# Symmetric methods have even order

## Conventions and claims

I consider an autonomous system $\dot y=f(y)$ on an open subset of $\mathbb R^d$, with $f$ infinitely differentiable, and write $\varphi_h$ for its flow over a time $h$. A one-step method is a family of maps $\Phi_h$, defined for small steps of either sign, smooth in $h$ and $y$ jointly, with $\Phi_0$ the identity. My statements are local: $y$ stays in a compact neighbourhood, $h\to0$, and remainders are uniform on that neighbourhood. The Jacobian of $\Phi_h$ is $I+O(h)$, so the inverse function theorem supplies a smooth local inverse for small $|h|$.

I say that the method has **order** $p\ge1$ if

$$\Phi_h(y)-\varphi_h(y)=h^{p+1}C(y)+O(h^{p+2}) \tag{1}$$

with a function $C$ that does not vanish identically. It has order at least $p$ if the difference is $O(h^{p+1})$, and it is **consistent** if it has order at least 1.

The **adjoint** of a method is

$$\Phi_h^*=(\Phi_{-h})^{-1}, \tag{2}$$

and the method is **symmetric** if $\Phi^*_h=\Phi_h$, that is, if a step $-h$ undoes a step $h$. The flow is symmetric, because $\varphi_{-h}\circ\varphi_h=\varphi_0$.

For a linear system $\dot y=Xy$ the flow is $e^{hX}$, and I write a linear method as a matrix $\Phi(h)$. Matrices act on column vectors, so the rightmost factor of a product acts first. The commutator is $[A,B]=AB-BA$.

I want to derive three statements.

1. A symmetric method of finite order $p$ has even $p$.
2. If $\Psi_h$ is consistent, then $\Psi^*_{h/2}\circ\Psi_{h/2}$ is symmetric and has order at least 2.
3. For square matrices with $X=A+B$,

$$S(h)\equiv e^{hA/2}e^{hB}e^{hA/2}=\exp\!\big(hX+h^3E+O(h^5)\big), \tag{3}$$

where

$$E=\tfrac1{12}[B,[B,A]]-\tfrac1{24}[A,[A,B]]. \tag{4}$$

The symmetry in statement 2 follows from the definitions, so I settle it before the routes separate. Equation (2) gives $\Psi^{**}=\Psi$. The inverse of a composition is the composition of the inverses in reverse order, so $(\Phi_h\circ\Psi_h)^*=\Psi_h^*\circ\Phi_h^*$. Together these give

$$\big(\Psi^*_{h/2}\circ\Psi_{h/2}\big)^*=\Psi^*_{h/2}\circ\Psi^{**}_{h/2}=\Psi^*_{h/2}\circ\Psi_{h/2}.$$

The product in (3) is a composition of this kind. I take $\Psi(h)=e^{hB}e^{hA}$, whose expansion is

$$\Psi(h)=e^{hX}+\tfrac12h^2[B,A]+O(h^3), \tag{5}$$

so that it has order 1 when $A$ and $B$ do not commute. Its adjoint is $\Psi^*(h)=(e^{-hB}e^{-hA})^{-1}=e^{hA}e^{hB}$. In $\Psi^*(h/2)\Psi(h/2)$ the two middle factors merge into $e^{hB}$, and the product is $S(h)$. Hence $S(-h)S(h)=I$.

## Route 1: the logarithm is odd

### The logarithm of a step

On this route the system is linear, and $\Phi(h)$ is a consistent method given by a matrix power series that converges near $h=0$. I use an operator norm and define

$$L(h)=\log\Phi(h)=\sum_{n\ge1}\frac{(-1)^{n+1}}{n}\big(\Phi(h)-I\big)^n. \tag{6}$$

I need two standard properties of this series: $\exp(\log U)=U$ when $\|U-I\|<1$, and $\log(\exp V)=V$ when $\|V\|<\ln2$. Since $\Phi(0)=I$ and $L(0)=0$, there is an interval around $h=0$ on which both conditions hold for $U=\Phi(\pm h)$ and $V=\pm L(h)$. There $L$ is analytic,

$$L(h)=hL_1+h^2L_2+h^3L_3+\cdots,$$

and consistency, $\Phi(h)=I+hX+O(h^2)$, gives $L_1=X$.

### Symmetry removes the even powers

The inverse of $e^{L(h)}$ is $e^{-L(h)}$. For a symmetric method I therefore have

$$\Phi(-h)=\Phi(h)^{-1}=e^{-L(h)}.$$

Taking the logarithm of both ends, which the norm conditions allow, I obtain

$$L(-h)=-L(h). \tag{7}$$

Comparison of coefficients gives $(-1)^nL_n=-L_n$, so $L_2=L_4=\cdots=0$. The argument also runs backwards: if $L$ is odd, then $\Phi(-h)\Phi(h)=e^{-L(h)}e^{L(h)}=I$. Symmetry and oddness of the logarithm are thus equivalent on this interval.

### Reading the order from the logarithm

The order was defined through $\Phi(h)-e^{hX}$, so I have to connect this difference with $L$. If all $L_n$ with $n\ge2$ vanish, then $\Phi(h)=e^{hX}$ and the method has no finite order. Otherwise let $L_m$ be the first nonzero coefficient with $m\ge2$, and write

$$L(h)=hX+\Delta,\qquad \Delta=h^mL_m+O(h^{m+1}).$$

Subtracting the two exponential series term by term gives

$$e^{hX+\Delta}-e^{hX}=\Delta+\sum_{n\ge2}\frac{(hX+\Delta)^n-(hX)^n}{n!}.$$

I put $r=\|hX\|+\|\Delta\|$, which is $O(h)$. Replacing the factors $hX+\Delta$ by $hX$ one at a time writes the $n$th numerator as a sum of $n$ products, each of norm at most $\|\Delta\|r^{n-1}$. The sum over $n\ge2$ is then bounded by $\|\Delta\|(e^r-1)=O(h^{m+1})$, and

$$\Phi(h)-e^{hX}=h^mL_m+O(h^{m+1}). \tag{8}$$

Comparison with (1) shows that $p=m-1$ and $C(y)=L_my$. For a symmetric method (7) makes $m$ odd, so $p$ is even. This is statement 1.

For statement 2, a consistent $\Psi$ has $\Psi(h)=I+hX+O(h^2)$, and its adjoint is

$$\Psi^*(h)=\big(I-hX+O(h^2)\big)^{-1}=I+hX+O(h^2).$$

The product of the two half steps is again $I+hX+O(h^2)$, so its logarithm has $L_1=X$. The product is symmetric, so $L_2=0$. By (8) its order is at least 2.

### The cubic coefficient by counting words

For $S(h)$ I now know that $L=hX+h^3L_3+O(h^5)$, and $L_3$ remains to be found. Multiplying the three exponential series without commuting any factors gives $S(h)=\sum_nh^nS_n$ with

$$S_n=\sum_{i+j+l=n}\frac{A^iB^jA^l}{2^{i+l}\,i!\,j!\,l!}.$$

The first two coefficients are

$$S_1=A+B=X,\qquad S_2=\tfrac12(A^2+AB+BA+B^2)=\tfrac12X^2,$$

and the third is

$$S_3=\tfrac16(A^3+B^3)+\tfrac18(A^2B+BA^2)+\tfrac14ABA+\tfrac14(AB^2+B^2A).$$

On the other side, the coefficient of $h^3$ in $\exp(hX+h^3L_3+\cdots)$ is $L_3+X^3/6$. The cube $X^3$ contains each of the eight three-letter words in $A$ and $B$ once, so I can subtract word by word.

| Word | in $S_3$ | in $X^3/6$ | in $L_3$ |
|---|---|---|---|
| $A^3$ and $B^3$, each | $1/6$ | $1/6$ | $0$ |
| $A^2B$ and $BA^2$, each | $1/8$ | $1/6$ | $-1/24$ |
| $ABA$ | $1/4$ | $1/6$ | $1/12$ |
| $AB^2$ and $B^2A$, each | $1/4$ | $1/6$ | $1/12$ |
| $BAB$ | $0$ | $1/6$ | $-1/6$ |

Grouping the last column by the number of factors $B$, I find

$$L_3=\tfrac1{12}(B^2A-2BAB+AB^2)-\tfrac1{24}(A^2B-2ABA+BA^2).$$

The first bracket is $[B,[B,A]]$ and the second is $[A,[A,B]]$, so $L_3=E$. Since $L_4=0$ by (7), the remainder in the exponent is $O(h^5)$. This proves (3) and (4), and (8) shows that $S$ has order 2 whenever $E\ne0$.

## Route 2: the leading error of the adjoint

### A comparison lemma

I start again from (1) and (2), now with maps that may be nonlinear. Let $\Phi_h$ and $\Theta_h$ be two smooth families, both equal to the identity at $h=0$, and suppose that for some $m\ge1$

$$\Phi_h(y)-\Theta_h(y)=h^mC(y)+O(h^{m+1}). \tag{9}$$

Here I allow $C$ to be zero. I claim that the adjoints satisfy

$$\Phi^*_h(y)-\Theta^*_h(y)=(-1)^{m+1}h^mC(y)+O(h^{m+1}). \tag{10}$$

To prove this I fix $y$ and put $\xi=\Phi_h^*(y)$ and $\eta=\Theta_h^*(y)$. Both points are $y+O(h)$. By the definition of the adjoint, each is carried back to $y$ by a negative step of its own method:

$$\Phi_{-h}(\xi)=y=\Theta_{-h}(\eta).$$

I subtract the right side from the left and insert $\Theta_{-h}(\xi)$:

$$0=\big[\Phi_{-h}(\xi)-\Theta_{-h}(\xi)\big]+\big[\Theta_{-h}(\xi)-\Theta_{-h}(\eta)\big].$$

The first bracket is (9) with step $-h$ at the point $\xi$. Because $C$ is smooth, $C(\xi)=C(y)+O(h)$, and the bracket equals $(-h)^mC(y)+O(h^{m+1})$.

The second bracket compares one map at two points. Integrating the Jacobian $D\Theta_{-h}$ along the segment between them, I write it as $W(\xi-\eta)$, with the matrix

$$W=\int_0^1D\Theta_{-h}\big(\eta+\sigma(\xi-\eta)\big)\,d\sigma=I+O(h).$$

For small $|h|$ this matrix is invertible, and $W^{-1}=I+O(h)$. Solving for the difference gives

$$\xi-\eta=-(-h)^mC(y)+O(h^{m+1}),$$

which is (10). The factor $(-1)^m$ comes from reversing the step, and the remaining minus sign comes from inverting the map.

### Even order

If both families are symmetric, the left sides of (9) and (10) are the same function. Then

$$C=(-1)^{m+1}C, \tag{11}$$

and for even $m$ this forces $C=0$. Two symmetric families therefore cannot first differ at an even power of $h$.

Now I choose $\Theta_h=\varphi_h$, which is symmetric. A symmetric method of order $p$ satisfies (9) with $m=p+1$ and a $C$ that is nonzero somewhere. By (11), $p+1$ is odd and $p$ is even. This is statement 1, for linear and nonlinear systems alike.

### Cancellation between the half steps

For a consistent method $\Psi_h$, the lemma with $m=2$ and $\Theta_h=\varphi_h$ gives the pair

$$\Psi_h=\varphi_h+h^2C+O(h^3),\qquad \Psi^*_h=\varphi_h-h^2C+O(h^3).$$

The first half step takes $y$ to

$$y_{1/2}=\varphi_{h/2}(y)+\tfrac14h^2C(y)+O(h^3).$$

The Jacobian of $\varphi_{h/2}$ is $I+O(h)$, so the second half step passes this error on unchanged at order $h^2$. It also adds its own error, evaluated at $y_{1/2}=y+O(h)$:

$$\Psi^*_{h/2}(y_{1/2})=\varphi_h(y)+\tfrac14h^2C(y)-\tfrac14h^2C(y_{1/2})+O(h^3)=\varphi_h(y)+O(h^3).$$

The composition has order at least 2, which is statement 2.

### The cubic coefficient from a differential equation

To find $E$, I return to matrices and ask which differential equation $S(t)$ satisfies as a function of its step length $t$. The product rule gives three terms, one for each exponential. Multiplying them on the right by $S^{-1}$, I get $\dot S=M(t)S$ with

$$M(t)=\tfrac12A+e^{tA/2}\Big(B+\tfrac12e^{tB}Ae^{-tB}\Big)e^{-tA/2}. \tag{12}$$

For any matrices $U$ and $V$, the derivative of $e^{tU}Ve^{-tU}$ is its commutator with $U$ from the left. Taylor's theorem then gives

$$e^{tU}Ve^{-tU}=V+t[U,V]+\tfrac12t^2[U,[U,V]]+O(t^3).$$

With this formula the inner bracket of (12) becomes

$$B+\tfrac12A+\tfrac12t[B,A]+\tfrac14t^2[B,[B,A]]+O(t^3).$$

I apply the formula a second time, with $U=A/2$, and collect powers in $M=M_0+tM_1+t^2M_2+O(t^3)$:

$$M_0=A+B=X,\qquad M_1=\tfrac12[B,A]+\tfrac12[A,B]=0,$$

$$M_2=\tfrac14[B,[B,A]]+\tfrac14[A,[B,A]]+\tfrac18[A,[A,B]].$$

Since $[A,[B,A]]=-[A,[A,B]]$, the last line reduces to

$$M_2=\tfrac14[B,[B,A]]-\tfrac18[A,[A,B]]=3E,$$

with $E$ the matrix of (4). So $S$ solves $\dot S=XS+(M-X)S$ with $S(0)=I$, and variation of constants gives

$$S(h)-e^{hX}=\int_0^he^{(h-t)X}\big(M(t)-X\big)S(t)\,dt. \tag{13}$$

The outer factors of the integrand are $I+O(h)$ and the middle factor is $3t^2E+O(t^3)$. The integral is therefore

$$S(h)-e^{hX}=h^3E+O(h^4). \tag{14}$$

### Improving the remainder

Equation (14) leaves a remainder $O(h^4)$, whereas (3) claims $O(h^5)$. To gain the extra power I use the lemma again, with the comparison family

$$\Theta(h)=\exp(hX+h^3E).$$

Its exponent changes sign with $h$, so $\Theta$ is symmetric. It is also the propagator over a time $h$ of the equation $\dot y=(X+h^2E)y$, in which I treat $h$ as a fixed parameter. Variation of constants gives

$$\Theta(h)-e^{hX}=h^2\int_0^he^{(h-t)X}E\,e^{t(X+h^2E)}\,dt=h^3E+O(h^4).$$

Together with (14), this shows that the symmetric families $S$ and $\Theta$ satisfy (9) with $m=4$. By (11) the coefficient of $h^4$ in their difference is zero, and

$$S(h)=\exp(hX+h^3E)+O(h^5).$$

The derivative of the matrix exponential at the zero matrix is the identity map. By the inverse function theorem the exponential has a smooth, hence Lipschitz, local inverse, so two matrices near $I$ that differ by $O(h^5)$ have exponents near zero that differ by $O(h^5)$. This moves the remainder into the exponent and completes the second derivation of (3) and (4).

## Both routes on the nitrogen stretch

### Kick and drift matrices

I model the stretch of the process gas N₂ as a harmonic bond between two atoms of mass 14 amu each, with an assumed force constant $k$ of 2300 N/m. All numerical values below belong to this model. The reduced mass $\mu$ is 7 amu, the angular frequency $\omega=\sqrt{k/\mu}$ is 4.45 × 10¹⁴ s⁻¹, and the period $2\pi/\omega$ is 14.1 fs.

Let $q$ be the displacement from the equilibrium length and $v=\dot q$. I use the state $y=(q,u)^{\mathsf T}$ with $u=v/\omega$, so that both components are lengths, and the dimensionless step $z=\omega h$. The equations $\dot q=\omega u$ and $\dot u=-\omega q$ split into a kick $A=\omega a$ and a drift $B=\omega b$, where

$$a=\begin{pmatrix}0&0\\-1&0\end{pmatrix},\qquad b=\begin{pmatrix}0&1\\0&0\end{pmatrix}.$$

Both matrices square to zero, so $e^{za}=I+za$ and $e^{zb}=I+zb$. The flow and the kick–drift step are

$$e^{hX}=\begin{pmatrix}\cos z&\sin z\\-\sin z&\cos z\end{pmatrix},\qquad \Psi=e^{zb}e^{za}=\begin{pmatrix}1-z^2&z\\-z&1\end{pmatrix}.$$

The symmetric kick–drift–kick step, which is velocity Verlet, is

$$S=e^{za/2}e^{zb}e^{za/2}=\begin{pmatrix}1-z^2/2&z\\-z+z^3/4&1-z^2/2\end{pmatrix}. \tag{15}$$

Direct multiplication gives $[a,b]=\operatorname{diag}(1,-1)$, $[a,[a,b]]=2a$ and $[b,[b,a]]=2b$. Equation (4) then predicts

$$h^3E=z^3\Big(\frac b6-\frac a{12}\Big)=z^3\begin{pmatrix}0&1/6\\1/12&0\end{pmatrix}. \tag{16}$$

### The logarithm, as in route 1

For $|z|<2$ I define

$$\theta=2\arcsin\frac z2,\qquad s=\sqrt{1-\frac{z^2}4},\qquad G=\begin{pmatrix}0&1/s\\-s&0\end{pmatrix}.$$

Then $\cos\theta=1-z^2/2$, $\sin\theta=zs$ and $G^2=-I$. It follows that $e^{\theta G}=I\cos\theta+G\sin\theta$, which is the matrix (15). For small $|z|$ the logarithm (6) is therefore $L=\theta G$. It is odd, as (7) requires, because $\theta$ is odd in $z$ and $s$ is even. Its two nonzero entries expand as

$$\frac\theta s=z+\frac{z^3}6+\frac{z^5}{30}+\cdots,\qquad -\theta s=-z+\frac{z^3}{12}+\frac{z^5}{120}+\cdots,$$

and the cubic terms are those of (16).

After $n$ steps, $S^n=I\cos n\theta+G\sin n\theta$. The computed bond thus oscillates with the angular frequency

$$\frac\theta h=\omega\Big(1+\frac{z^2}{24}+O(z^4)\Big),$$

an even function of the step. For a step of 0.5 fs the relative frequency shift $\theta/z-1$ is 0.2073 %, of which the term $z^2/24$ supplies 0.2061 %.

### The one-step error, as in route 2

Subtracting the rotation from (15) and expanding the sine and cosine, I get

$$S-e^{hX}=z^3\begin{pmatrix}0&1/6\\1/12&0\end{pmatrix}-\frac{z^4}{24}I+O(z^5).$$

The leading term agrees with (14) and (16), and it is nonzero, so the order is 2. The $z^4$ term is compatible with (3): expanding that exponential produces the cross term $\tfrac12h^4(XE+EX)$, which here equals $-z^4I/24$. The one-step error of a symmetric method can thus contain even powers, although its first power is odd.

Route 2 also covers an anharmonic bond, $\dot q=v$ and $\dot v=g(q)$, with any smooth acceleration $g$. The kick $v\mapsto v+hg(q)$ and the drift $q\mapsto q+hv$ are each undone by reversing $h$, so the kick–drift–kick step

$$q_1=q+hv+\tfrac12h^2g(q),\qquad v_1=v+\tfrac12h\big(g(q)+g(q_1)\big)$$

is symmetric. Expanding the second equation gives

$$v_1=v+hg+\tfrac12h^2g'v+\tfrac14h^3(g'g+g''v^2)+O(h^4).$$

The Taylor series of the flow has the same terms through $h^2$. Its cubic terms are $h^3g'v/6$ in the position and $h^3(g'g+g''v^2)/6$ in the velocity. The error function of (1), for $p=2$, is therefore

$$C(q,v)=\Big(-\tfrac16g'v,\ \tfrac1{12}(g'g+g''v^2)\Big).$$

For $g=-\omega^2q$ and $v=\omega u$ this reduces to (16).

### One cancellation raises the order by two

Statement 1 has a consequence that I can test on the same matrices. The composition

$$Q(h)=S(\gamma_1h)\,S(\gamma_2h)\,S(\gamma_1h)$$

reads the same in both directions and has symmetric factors, so it is symmetric. Inserting (14) for each factor gives

$$Q(h)=e^{(2\gamma_1+\gamma_2)hX}+(2\gamma_1^3+\gamma_2^3)h^3E+O(h^4).$$

I impose $2\gamma_1+\gamma_2=1$ and $2\gamma_1^3+\gamma_2^3=0$. The real solution is $\gamma_1=1/(2-2^{1/3})$ and $\gamma_2=-2^{1/3}\gamma_1$, or numerically 1.3512 and −1.7024. These conditions make the order at least 3. Since the order cannot be odd, it is at least 4.

For the harmonic bond I can show that it is 4. The two outer kicks leave the upper right entry of $Q$ unchanged. The $z^5$ term of that entry comes from the three drifts and the two merged inner kicks, through $babab=b$, and its coefficient is $\gamma_1^2\gamma_2(\gamma_1+\gamma_2)^2/4$. This is negative, while the corresponding coefficient of $\sin z$ is $1/120$, so the error has a nonzero $z^5$ term.

I measure the one-step error $\varepsilon(h)$ by the Frobenius norm, the square root of the sum of the squared entries, of the step matrix minus $e^{hX}$.

| $h$ (fs) | $z$ | $\varepsilon$ for $\Psi$ | $\varepsilon$ for $S$ | $\varepsilon$ for $Q$ |
|---|---|---|---|---|
| 1 | 0.445 | 0.141 | 0.0165 | 0.00198 |
| 0.5 | 0.222 | 0.0351 | 0.00205 | 5.95 × 10⁻⁵ |
| 0.25 | 0.111 | 0.00875 | 2.56 × 10⁻⁴ | 1.84 × 10⁻⁶ |

By (1), $\log_2[\varepsilon(h)/\varepsilon(h/2)]$ tends to $p+1$ as $h\to0$. The last two rows give 2.00 for $\Psi$, 3.00 for $S$ and 5.01 for $Q$. These correspond to order 1 for the unsymmetric step and to orders 2 and 4 for the two symmetric ones.

The plot below shows $\varepsilon(h)$ for the three methods on logarithmic axes, with the force constant held at the assumed 2300 N/m. At small steps the curves are straight lines of slope $p+1$, which is 2 for $\Psi$, 3 for $S$ and 5 for $Q$. Symmetrizing the kick–drift step thus raises the slope by one, while cancelling the cubic error of $S$ in a symmetric composition raises it by two.

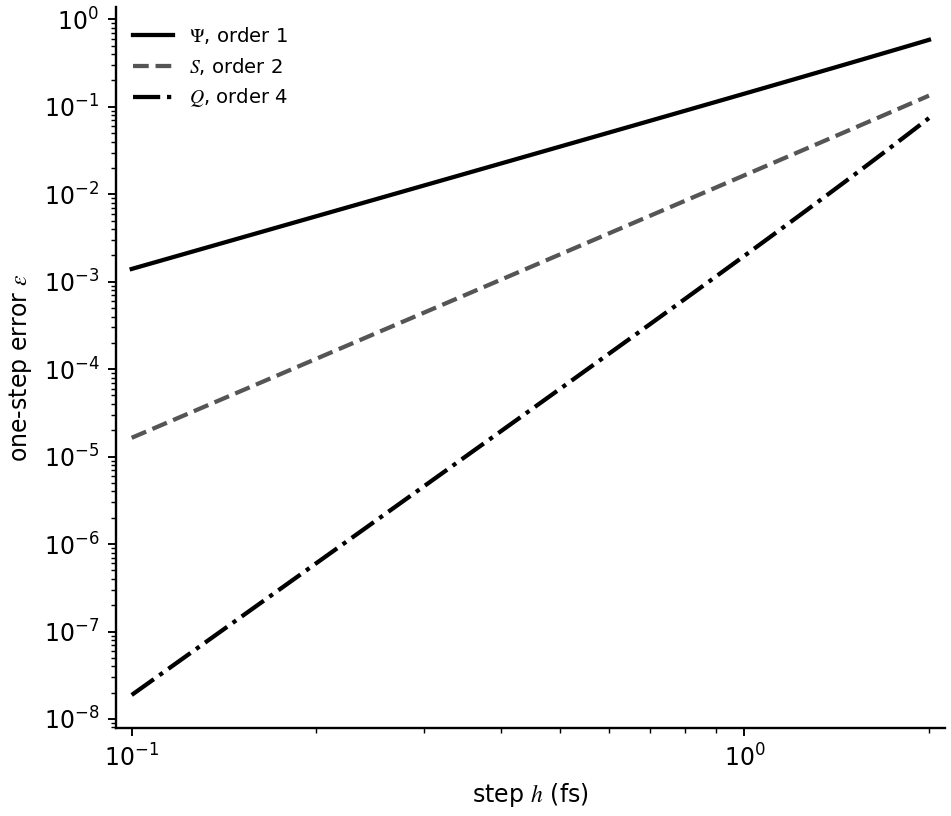

## What each route assumes

**Both routes.** I used a method defined for both signs of $h$, equal to the identity at $h=0$, and satisfying $\Phi_{-h}\circ\Phi_h=\mathrm{id}$ throughout an interval of steps. Statement 1 also presupposes a finite order, which excludes the flow itself. Neither argument uses a Hamiltonian, symplecticity or any special property of $A$ and $B$ beyond their being square matrices of the same size.

**Route 1.** I assumed a linear system and a step matrix analytic in $h$. I also needed $|h|$ small enough that $\|\Phi(\pm h)-I\|<1$ and $\|L(h)\|<\ln2$, so that the exponential and the logarithm invert each other. Under these premises the route removes all even coefficients of $L$ at once and shows that oddness of $L$ is equivalent to symmetry. The value of $E$ came from multiplying power series, with no differential equation involved.

**Route 2.** For statements 1 and 2, I assumed smooth maps near the point considered, and I used their local invertibility and the group property of the flow. Linearity and convergence of a series in $h$ were not needed, which is why this route covers the anharmonic bond. The lemma controls one coefficient at a time, the first at which two families may differ, so the $O(h^5)$ remainder required a second application with a new comparison family. Linearity entered with statement 3, in (12), (13) and the choice of $\Theta$. The local inverse of the exponential entered in the last step, to move a remainder whose size was already established.

**Symmetry is sufficient for even order, but not necessary.** The Taylor step $T(h)=I+hX+h^2X^2/2$ has order 2 for the harmonic bond, where $X^3\ne0$. It satisfies $T(-h)T(h)=I+h^4X^4/4=(1+z^4/4)I$, so it is not symmetric.

**The conclusion concerns the limit of small steps.** The matrix (15) obeys $S(-h)S(h)=I$ for every $z$, and its eigenvalues solve $\lambda^2-(2-z^2)\lambda+1=0$. For $|z|>2$ they are real, and one has modulus greater than 1, so $S^n$ grows without bound although the method is symmetric. For $|z|<2$ the expression $S^n=I\cos n\theta+G\sin n\theta$ is bounded in $n$. In the model of the nitrogen stretch, that range is $|h|<2/\omega$, a step shorter than 4.50 fs.